# Mayer and Wiberg bond orders and the valence sum rule

## Premises and notation

Let $\Phi$ be a closed-shell determinant of $N=2n$ electrons in $n$ real, orthonormal, doubly occupied orbitals $\varphi_i=\sum_\mu\chi_\mu C_{\mu i}$. The basis functions $\chi_\mu$ are real, normalised and linearly independent, so the overlap matrix $S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle$ is symmetric and positive definite. Orthonormality of the orbitals and the definition of the spin-summed density matrix read

$$C^{\mathsf T}SC=1,\qquad P=2CC^{\mathsf T}. \tag{1}$$

Each basis function is assigned to one atom, written $\mu\in A$. Let $\Pi_A$ be the diagonal matrix with ones at the positions $\mu\in A$ and zeros elsewhere. Then

$$\Pi_A\Pi_B=\delta_{AB}\Pi_A,\qquad \sum_A\Pi_A=1. \tag{2}$$

The electron density $\sum_{\mu\nu}P_{\mu\nu}\chi_\mu\chi_\nu$ integrates to $N=\sum_{\mu\nu}P_{\mu\nu}S_{\nu\mu}=\operatorname{tr}D$, where $D=PS$. We adopt Mulliken's convention of giving half of each term to the atom of $\mu$ and half to the atom of $\nu$. Since $P$ and $S$ are symmetric, the population of atom $A$ is

$$N_A=\sum_{\mu\in A}D_{\mu\mu}=\operatorname{tr}(\Pi_AD),\qquad \sum_AN_A=N. \tag{3}$$

## Idempotency and the sum rule

Equation (1) gives $PSP=4C(C^{\mathsf T}SC)C^{\mathsf T}=2P$. Multiplying by $S$ on the right,

$$D^2=2D. \tag{4}$$

Hence $\operatorname{tr}D^2=2N$. Each term $D_{\mu\nu}D_{\nu\mu}$ of this trace carries two basis indices, so the terms can be collected by pairs of atoms:

$$B_{AB}=\sum_{\mu\in A}\sum_{\nu\in B}(PS)_{\mu\nu}(PS)_{\nu\mu}=\operatorname{tr}(\Pi_AD\,\Pi_BD). \tag{5}$$

For $A\ne B$ this defines the **Mayer bond order**. Cyclic invariance of the trace gives $B_{AB}=B_{BA}$, whether or not $D$ is symmetric. The **valence** of atom $A$ is defined from the diagonal block of $D$ belonging to that atom:

$$V_A=2N_A-B_{AA}=2N_A-\sum_{\mu,\nu\in A}(PS)_{\mu\nu}(PS)_{\nu\mu}. \tag{6}$$

Now sum (5) over all atoms $B$, including $B=A$. Using (2), (4) and (3) in turn,

$$\sum_BB_{AB}=\operatorname{tr}(\Pi_AD^2)=2\operatorname{tr}(\Pi_AD)=2N_A.$$

Moving the term $B_{AA}$ to the right gives the **valence sum rule**

$$\boxed{V_A=\sum_{B\ne A}B_{AB}.} \tag{7}$$

The premises were (1) and (2), with no condition on the energy. The rule therefore holds for every closed-shell determinant in such a basis, the restricted Hartree–Fock determinant included.

These quantities are unchanged when the functions on each atom are mixed among themselves. Let $\chi'_\nu=\sum_\mu\chi_\mu T_{\mu\nu}$, with $T$ real, invertible and block diagonal by atoms. The same orbitals have coefficients $C'=T^{-1}C$, and $S'=T^{\mathsf T}ST$, so $D'=T^{-1}DT$. Because $T$ commutes with every $\Pi_A$, it cancels from the traces (3) and (5). Rotating or hybridising the functions of an atom thus leaves $N_A$, $B_{AB}$ and $V_A$ as they were.

## Bond order as a correlation of populations

Add virtual orbitals to complete an orthonormal basis of the space spanned by the $\chi_\mu$. The square coefficient matrix $U$ obeys $U^{\mathsf T}SU=1$, so $U^{-1}=U^{\mathsf T}S$. Let $i,j$ label occupied orbitals, $a$ virtual orbitals, $p,q$ either kind, and $\sigma$ the spin. With fermion creation and annihilation operators $\hat b^\dagger$ and $\hat b$, define the population operator

$$\hat N_A=\sum_{pq\sigma}\pi^A_{pq}\,\hat b^\dagger_{p\sigma}\hat b_{q\sigma},\qquad \pi^A=U^{-1}\Pi_AU.$$

The matrices $\pi^A$ inherit the relations (2), so the $\hat N_A$ add up to the total number operator. The occupied block of $\pi^A$ is $C^{\mathsf T}S\Pi_AC$. Cycling the factors in the traces and using $D=2CC^{\mathsf T}S$ gives

$$\langle\hat N_A\rangle=2\sum_i\pi^A_{ii}=N_A,\qquad 4\sum_{ij}\pi^A_{ij}\pi^B_{ji}=B_{AB}.$$

A one-electron operator acting on $\Phi$ produces a combination of $\Phi$ and its single excitations. Inserting these states between $\hat N_A$ and $\hat N_B$, with a factor 2 for spin,

$$\langle\hat N_A\hat N_B\rangle=N_AN_B+2\sum_{ia}\pi^A_{ia}\pi^B_{ai}.$$

The sum over $a$ is the sum over all orbitals minus that over the occupied ones. The first part is $2\sum_i(\pi^A\pi^B)_{ii}=\delta_{AB}N_A$, and the second is $B_{AB}/2$. Therefore

$$\langle\hat N_A\hat N_B\rangle-N_AN_B=\delta_{AB}N_A-\tfrac12B_{AB}. \tag{8}$$

If functions on different atoms are orthogonal, $S$ commutes with $\Pi_A$, the matrix $\pi^A$ is symmetric, and $\hat N_A$ is Hermitian. Equation (8) then says that $B_{AB}$ is $-2$ times the covariance of two atomic populations and that $V_A$ is twice the variance of one. With overlap between atoms, (8) remains valid as an algebraic identity. In both cases its left side sums to zero over $B$, because $\Phi$ has a definite total electron number, and this gives (7) again.

## The Wiberg index

In an orthonormal basis $S=1$, and $D=P$ is symmetric. Equation (5) becomes a sum of squares, the **Wiberg index**. To obtain such a basis we use Löwdin's functions $\chi^{\mathrm L}_\nu=\sum_\mu\chi_\mu(S^{-1/2})_{\mu\nu}$ and assign $\chi^{\mathrm L}_\nu$ to the atom of $\chi_\nu$. The orbital coefficients become $S^{1/2}C$, so

$$P^{\mathrm L}=S^{1/2}PS^{1/2},\qquad W_{AB}=\sum_{\mu\in A}\sum_{\nu\in B}\left(P^{\mathrm L}_{\mu\nu}\right)^2\ge0. \tag{9}$$

The new basis satisfies the premises, and $(P^{\mathrm L})^2=S^{1/2}PSPS^{1/2}=2P^{\mathrm L}$. With the Löwdin populations $N^{\mathrm L}_A=\operatorname{tr}(\Pi_AP^{\mathrm L})$, the sum rule reads

$$V^{\mathrm L}_A=2N^{\mathrm L}_A-W_{AA}=\sum_{B\ne A}W_{AB}. \tag{10}$$

Since $P^{\mathrm L}/2$ is an orthogonal projector, the eigenvalues $n_k$ of the diagonal block of $P^{\mathrm L}$ on atom $A$ lie between 0 and 2. In terms of them, $V^{\mathrm L}_A=\sum_kn_k(2-n_k)$. An empty or doubly filled atomic function contributes nothing, and a half-filled one contributes 1. The Wiberg valence therefore cannot exceed the number of basis functions on the atom.

When $S$ couples different atoms, $S^{-1/2}$ is not block diagonal, and the invariance proved above does not connect $W_{AB}$ with $B_{AB}$. The illustration below gives a determinant for which they differ.

## One doubly occupied orbital

For $n=1$ the matrix $C$ is a single column $c$, and $D_{\mu\nu}=2c_\mu(Sc)_\nu$. Regrouping the four factors,

$$D_{\mu\nu}D_{\nu\mu}=\left[2c_\mu(Sc)_\mu\right]\left[2c_\nu(Sc)_\nu\right]=D_{\mu\mu}D_{\nu\nu}.$$

Summation over $\mu\in A$ and $\nu\in B$ gives

$$B_{AB}=N_AN_B,\qquad V_A=N_A(2-N_A). \tag{11}$$

The same steps in the Löwdin basis give $W_{AB}=N^{\mathrm L}_AN^{\mathrm L}_B$.

For two atoms, write $N_A=1-q$ and $N_B=1+q$, where $q$ is the number of electrons shifted from $A$ to $B$ relative to equal sharing. Then

$$B_{AB}=V_A=V_B=1-q^2. \tag{12}$$

The bond order is 1 for equal sharing and 0 when one atom holds both electrons. Unlike the Wiberg index, the Mayer bond order can be negative. With one function per atom, overlap $s>0$ and $c\propto(1,-r)^{\mathsf T}$, the second population is a positive multiple of $r(r-s)$. For $0<r<s$ it is negative, the first exceeds 2, and $B_{AB}<0$.

For $K$ atoms, $\sum_AN_A=2$ fixes the total bond order as

$$\sum_{A<B}B_{AB}=\frac12\Big(4-\sum_AN_A^2\Big)=2-\frac2K-\frac12\sum_A\Big(N_A-\frac2K\Big)^2. \tag{13}$$

One electron pair on three atoms thus gives a total of at most $4/3$, reached for equal populations.

## Equilateral and linear H₃⁺

Give the three protons identical sets of $s$ functions and take the occupied orbital to be totally symmetric. Each symmetry operation permutes the basis functions. Its matrix commutes with $S$ and hence with $S^{1/2}$, so equivalent atoms have equal populations in both partitions.

In the equilateral triangle $N_A=N^{\mathrm L}_A=2/3$, and (11) gives

$$B_{AB}=W_{AB}=\frac49,\qquad V_A=\frac89,\qquad \sum_{A<B}B_{AB}=\frac43, \tag{14}$$

independently of the side length and of the radial form of the functions.

In the symmetric linear chain 1–2–3, write $N_1=N_3=x$ and $N_2=2-2x$. Equations (11) and (13) give

$$B_{12}=B_{23}=2x(1-x),\qquad B_{13}=x^2,\qquad \sum_{A<B}B_{AB}=\frac43-3\Big(x-\frac23\Big)^2. \tag{15}$$

The valences are $V_1=x(2-x)=B_{12}+B_{13}$ and $V_2=4x(1-x)=2B_{12}$, as (7) requires. The Wiberg indices follow on replacing $x$ by the Löwdin population $x^{\mathrm L}$. Symmetry leaves both populations undetermined, so they must be found from the orbital.

## Numerical illustration

We use atomic units and a model with one Gaussian $\chi_\mu=(2\zeta/\pi)^{3/4}e^{-\zeta|\mathbf r-\mathbf R_\mu|^2}$ on each proton. We assume an exponent $\zeta$ of 0.4 bohr⁻² and, for both shapes, a neighbour distance $d$ of 1.6 bohr. The values below are those of this model.

By the Gaussian product theorem, $\chi_\mu\chi_\nu$ is $S_{\mu\nu}=e^{-\zeta R_{\mu\nu}^2/2}$ times a unit Gaussian charge of exponent $2\zeta$ at the midpoint $\mathbf M_{\mu\nu}$, where $R_{\mu\nu}$ is the distance between the centres. A unit Gaussian charge of exponent $\gamma$ has the potential $v_\gamma(R)=\operatorname{erf}(\sqrt\gamma R)/R$, with $v_\gamma(0)=2\sqrt{\gamma/\pi}$. Two charges of exponent $2\zeta$ interact through $v_\zeta$, since their convolution has exponent $\zeta$. The core Hamiltonian, made of kinetic energy and nuclear attraction, and the repulsion integrals are then

$$h_{\mu\nu}=S_{\mu\nu}\Big[\frac\zeta2\left(3-\zeta R_{\mu\nu}^2\right)-\sum_Av_{2\zeta}\big(|\mathbf M_{\mu\nu}-\mathbf R_A|\big)\Big],$$

$$(\mu\nu|\kappa\lambda)=S_{\mu\nu}S_{\kappa\lambda}\,v_\zeta\big(|\mathbf M_{\mu\nu}-\mathbf M_{\kappa\lambda}|\big).$$

In the chain, $S_{12}=S_{23}=s=e^{-\zeta d^2/2}$, which is 0.5993, and $S_{13}=s^4$. The normalised symmetric orbital and its terminal Mulliken population $2c_1(Sc)_1$ are

$$c=\frac{(1,t,1)^{\mathsf T}}{\sqrt Q},\qquad Q=2+2s^4+4st+t^2,\qquad x=\frac{2(1+s^4+st)}{Q}.$$

For the Löwdin population, express $S$ in the symmetric vectors $(1,0,1)^{\mathsf T}/\sqrt2$ and $(0,1,0)^{\mathsf T}$. The resulting block $S_+$ has determinant $(1-s^2)^2$, and the Cayley–Hamilton theorem gives its square root:

$$S_+=\begin{pmatrix}1+s^4&\sqrt2\,s\\ \sqrt2\,s&1\end{pmatrix},\qquad S_+^{1/2}=\frac{S_++(1-s^2)\,1}{\sqrt{4-2s^2+s^4}}.$$

In this basis $c$ has components $(\sqrt2,t)/\sqrt Q$. The square of the first component of $S_+^{1/2}c$ is the terminal population,

$$x^{\mathrm L}=\frac{2\,(2-s^2+s^4+st)^2}{(4-2s^2+s^4)\,Q}.$$

The electronic energy of the determinant is

$$E(t)=2\sum_{\mu\nu}c_\mu c_\nu h_{\mu\nu}+\sum_{\mu\nu\kappa\lambda}c_\mu c_\nu c_\kappa c_\lambda\,(\mu\nu|\kappa\lambda).$$

Solving $dE/dt=0$ gives a minimum at $t$ = 1.959, with $E$ = -2.6475 hartree. This orbital is the lowest eigenvector of its own Fock matrix, so it solves the restricted Hartree–Fock equations in the basis. Equations (14) and (15) now give the following values.

| Quantity | Equilateral, both partitions | Linear, Mayer | Linear, Wiberg (Löwdin basis) |
|---|---|---|---|
| Population of atom 1 | 0.6667 | 0.4269 | 0.4709 |
| Population of atom 2 | 0.6667 | 1.1463 | 1.0581 |
| Bond order 1–2 | 0.4444 | 0.4893 | 0.4983 |
| Bond order 1–3 | 0.4444 | 0.1822 | 0.2218 |
| Valence of atom 1 | 0.8889 | 0.6715 | 0.7201 |
| Valence of atom 2 | 0.8889 | 0.9786 | 0.9966 |
| Total bond order | 1.3333 | 1.1608 | 1.2184 |

In each column, up to rounding, the valence of atom 1 is the sum of the 1–2 and 1–3 bond orders, and that of atom 2 is twice the 1–2 bond order. Opening the triangle into the chain moves population to the central atom in both partitions. The bond order between neighbours rises above $4/9$, while that between the end atoms falls below $4/9$ and stays positive, being the square of the terminal population. The unequal populations lower the total from its maximum of $4/3$, by 0.173 in the Mayer partition and by 0.115 in the Wiberg partition.

The chain in its two partitions is compared with the triangle on the curves (15), which give the bond orders and their total as functions of the terminal population. Vertical lines mark the chain's Mulliken value $x$ = 0.4269 (Mayer) and Löwdin value $x^{\mathrm L}$ = 0.4709 (Wiberg), for $\zeta$ = 0.4 bohr⁻² and $d$ = 1.6 bohr, and the triangle's $2/3$, where all three bond orders equal $4/9$ and the total peaks. Both chain values lie near the flat maximum of $2x(1-x)$ at $x=1/2$, so the choice of partition changes the 1–2 bond order less than the 1–3 bond order.

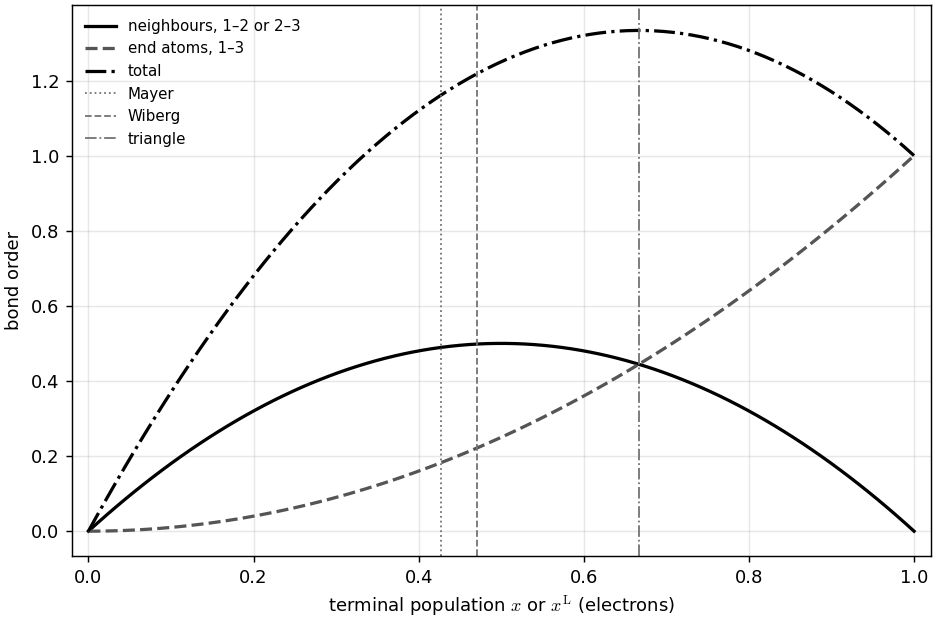

